\section*{Strength borrowed by the triplet lines of $4d^{10}\to 4d^{9}4f$}

\subsection*{Premises and conventions}

I treat the line group $4d^{10}\to4d^94f$ of a Pd-like ion, with Gd$^{18+}$ as the case to be evaluated. Angular momenta are in units of $\hbar$. My premises are these.

\begin{enumerate}
\item The lower and upper levels each belong to a single configuration, and every term of $4d^94f$ has the same radial functions.
\item The lines are electric-dipole lines, and the dipole operator does not act on spin.
\item The spin-orbit energy is $\sum_i \zeta_i\,\mathbf l_i\cdot\mathbf s_i$, with constant $z$ for $4d$ and $z'$ for $4f$.
\item Without spin-orbit coupling, $^3P$ and $^3D$ share one energy, which I set to zero, and $^1P$ lies at $D>0$.
\item The coupling is weak: $z,z'\ll D$.
\end{enumerate}

By strength I mean the line strength, the squared dipole matrix element summed over magnetic quantum numbers and polarisations. It contains no factor of the transition energy.

\subsection*{Strength follows the singlet component}

The closed shell $4d^{10}$ has the single state $^1S_0$. The dipole operator is a vector in orbital space and a scalar in spin space, so from $^1S_0$ it reaches $L=1$, $S=0$, $J=1$. The configuration $4d^94f$ contains one such level, $^1P_1$, whose state I call $|P\rangle$.

Coupling $l=2$ to $l=3$ gives $L=1,\dots,5$. A triplet with $J=1$ needs $L=0$, 1 or 2, so the triplets in question are $^3P_1$ and $^3D_1$. Spin-orbit coupling conserves $J$ and $M$, and I have a three-state problem. An eigenstate $\psi_k$ has strength
\begin{equation}
S_k=S_0\,|\langle P|\psi_k\rangle|^2,\qquad \sum_k S_k=S_0 ,
\end{equation}
where the sum follows from completeness. If $\psi_s$ is the state that tends to $|P\rangle$ when the coupling vanishes, the two triplet lines together take the fraction
\begin{equation}
B=1-|\langle P|\psi_s\rangle|^2 .
\end{equation}

\subsection*{Spin-orbit coupling of a hole and an electron}

I replace $4d^9$ by one hole. Let $i,j$ label the $4d$ spin-orbitals and let $A$ be a Hermitian one-electron operator with zero trace in the shell. Anticommutation gives
\begin{equation}
\sum_{ij}A_{ij}a_i^\dagger a_j=-\sum_{ij}A_{ij}a_j a_i^\dagger .
\end{equation}
I define hole creation by $b_p^\dagger=a_{\Theta p}$, with $\Theta$ the time reversal. Since $\Theta$ is antiunitary,
\begin{equation}
\langle\Theta p|A|\Theta q\rangle=\langle q|\Theta^{-1}A\,\Theta|p\rangle=\pm\langle q|A|p\rangle ,
\end{equation}
with the upper sign for operators even under time reversal and the lower sign for odd ones. The hole operator is therefore $-A$ for even $A$ and $+A$ for odd $A$. The vectors $\mathbf l$ and $\mathbf s$ are odd and keep their sign, while $\mathbf l\cdot\mathbf s$ is even and changes it. All of them are traceless in the full shell. With $h$ for the hole and $f$ for the electron,
\begin{equation}
H_{so}=-z\,\mathbf l_h\cdot\mathbf s_h+z'\,\mathbf l_f\cdot\mathbf s_f,\qquad
\mathbf L=\mathbf l_h+\mathbf l_f,\quad \mathbf S=\mathbf s_h+\mathbf s_f .
\end{equation}

\subsection*{What the coupling does to the singlet}

On a singlet $\mathbf S$ gives zero, so $\mathbf s_f$ acts as $-\mathbf s_h$. Hence
\begin{equation}
|c\rangle\equiv H_{so}|P\rangle=-\mathbf K\cdot\mathbf s_h|P\rangle,\qquad
\mathbf K=z\,\mathbf l_h+z'\,\mathbf l_f .
\end{equation}
A vector operator in spin space has no matrix element between two $S=0$ states, so $|c\rangle$ is a pure triplet state. It lies in the space of $^3P_1$ and $^3D_1$, and $\langle P|H_{so}|P\rangle=0$.

For its norm I use $s_as_b=\tfrac14\delta_{ab}+\tfrac i2\sum_c\epsilon_{abc}s_c$ for the hole spin. The last term averages to zero in the singlet, which leaves
\begin{equation}
\langle c|c\rangle=\tfrac14\langle P|\mathbf K^2|P\rangle
=\tfrac14\left[z^2\,\mathbf l_h^2+z'^2\,\mathbf l_f^2+2zz'\langle\mathbf l_h\cdot\mathbf l_f\rangle\right].
\end{equation}
Here $\mathbf l_h^2=6$, $\mathbf l_f^2=12$ and $\mathbf L^2=2$, so
\begin{equation}
\langle\mathbf l_h\cdot\mathbf l_f\rangle=\tfrac12(2-6-12)=-8 ,
\end{equation}
and therefore
\begin{equation}
\langle c|c\rangle=\tfrac12\left(3z^2+6z'^2-8zz'\right).
\end{equation}

\subsection*{The borrowed fraction}

I write $\psi_s\propto|P\rangle+|u\rangle$ with $|u\rangle$ in the triplet space, and let $T$ be $H_{so}$ restricted to that space. The eigenvalue equation splits into
\begin{equation}
\lambda=D+\langle c|u\rangle,\qquad (\lambda-T)|u\rangle=|c\rangle .
\end{equation}
Let $\zeta$ stand for the larger of $z$ and $z'$. Both $|c\rangle$ and $T$ are of order $\zeta$. On the branch $\lambda\to D$ this gives $|u\rangle=|c\rangle/D+O(\zeta^2/D^2)$. After normalisation,
\begin{equation}
B=\frac{\langle u|u\rangle}{1+\langle u|u\rangle}
=\frac{\langle c|c\rangle}{D^2}+O\!\left(\frac{\zeta^3}{D^3}\right),
\end{equation}
so that, to second order in the coupling,
\begin{equation}
\boxed{\,B\simeq\frac{3z^2+6z'^2-8zz'}{2D^2}\,}
\end{equation}
The triplet-triplet coupling $T$ drops out at this order. It does affect how $B$ is divided between the two lines, because the triplets start out degenerate.

\subsection*{Which triplet supplies the coupling}

By the projection theorem, inside $L=1$ the vector $\mathbf l_h$ acts as $g_h\mathbf L$ and $\mathbf l_f$ as $g_f\mathbf L$, with
\begin{equation}
g_h=\frac{6-8}{2}=-1,\qquad g_f=\frac{12-8}{2}=2 .
\end{equation}
The $^3P_1$ part of $|c\rangle$ is thus $-(2z'-z)\,\mathbf L\cdot\mathbf s_h|P\rangle$. Its squared norm is $\tfrac14(2z'-z)^2\,\mathbf L^2$, and the remainder belongs to $^3D_1$:
\begin{equation}
|\langle{}^3P_1|H_{so}|P\rangle|^2=\tfrac12(z-2z')^2,\qquad
|\langle{}^3D_1|H_{so}|P\rangle|^2=(z-z')^2 .
\end{equation}
The two squares vanish together only for $z=z'=0$. Any nonzero coupling therefore gives a positive leading term in $B$.

\subsection*{A second route through $jj$ states}

I now check the norm in the basis where $H_{so}$ is diagonal. For $j=l+\tfrac12$, $\mathbf l\cdot\mathbf s=l/2$; for $j=l-\tfrac12$, it is $-(l+1)/2$. Three pairs $(j_h,j_f)$ can form $J=1$:
\begin{align}
(\tfrac52,\tfrac52):&\quad E_1=-z-2z',\\
(\tfrac52,\tfrac72):&\quad E_2=-z+\tfrac32z',\\
(\tfrac32,\tfrac52):&\quad E_3=\tfrac32z-2z' .
\end{align}
Let $w_k$ be the weight of $|P\rangle$ in each. The weights add to one, and both $\mathbf l_h\cdot\mathbf s_h$ and $\mathbf l_f\cdot\mathbf s_f$ average to zero in a singlet:
\begin{equation}
w_1+w_2+w_3=1,\quad w_1+w_2-\tfrac32w_3=0,\quad -2(w_1+w_3)+\tfrac32w_2=0 .
\end{equation}
The solution is $w_1=\tfrac1{35}$, $w_2=\tfrac47$, $w_3=\tfrac25$. Then
\begin{equation}
\sum_kw_kE_k^2=\tfrac32z^2+3z'^2-4zz'=\langle c|c\rangle ,
\end{equation}
in agreement with the vector calculation.

This basis also solves the model without expansion. The Hamiltonian is $H_{so}+D|P\rangle\langle P|$, so an eigenstate has components
\begin{equation}
\langle k|\psi\rangle=\frac{D\,\langle k|P\rangle\langle P|\psi\rangle}{\lambda-E_k}.
\end{equation}
Projection on $|P\rangle$ and normalisation give, respectively,
\begin{equation}
1=D\sum_k\frac{w_k}{\lambda-E_k},\qquad
|\langle P|\psi\rangle|^2=\left[D^2\sum_k\frac{w_k}{(\lambda-E_k)^2}\right]^{-1}.
\end{equation}
The largest root $\lambda$ belongs to $\psi_s$.

\subsection*{Numbers for a model of Gd$^{18+}$}

For the $4d^{10}\to4d^94f$ group I take assumed parameters: $z=2.4$~eV, $z'=0.3$~eV and $D=20$~eV. The coupling-to-gap ratios are $z/D=0.120$ and $z'/D=0.0150$. The second-order formula gives
\begin{equation}
B\simeq\frac{3z^2+6z'^2-8zz'}{2D^2}=1.51\,\% .
\end{equation}
For the same parameters the secular equation has its largest root at $\lambda=20.31$~eV, and the normalisation formula then gives $B=1.59\,\%$. The full solution of the model exceeds the second-order value by a factor of $1.05$. In this model the singlet line keeps $98.4\,\%$ of the line strength, and the two triplet lines share the rest.

The plot below shows $B$ against $z'$ from the full solution and from the second-order formula, together with the $^3P_1$ and $^3D_1$ terms of that formula, at fixed $z=2.4$~eV and $D=20$~eV. The $^3P_1$ term vanishes at $z'=z/2$ and the $^3D_1$ term at $z'=z$, so their sum dips between these points but does not reach zero. The full solution lies above the second-order curve at the left end and below it at the right end.

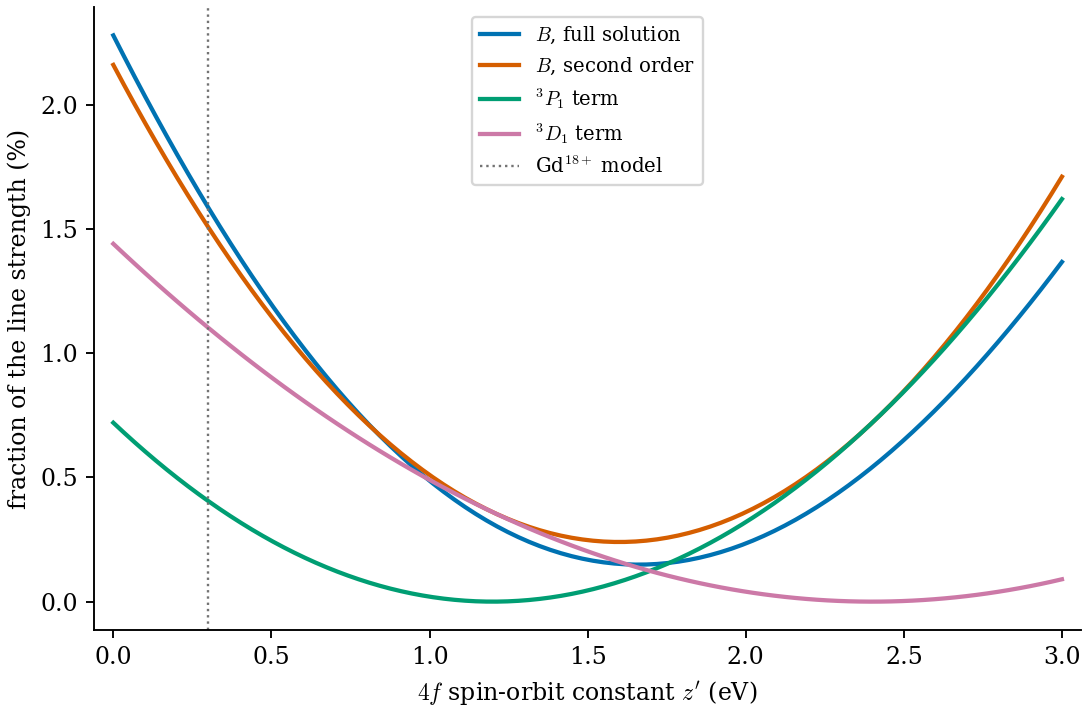

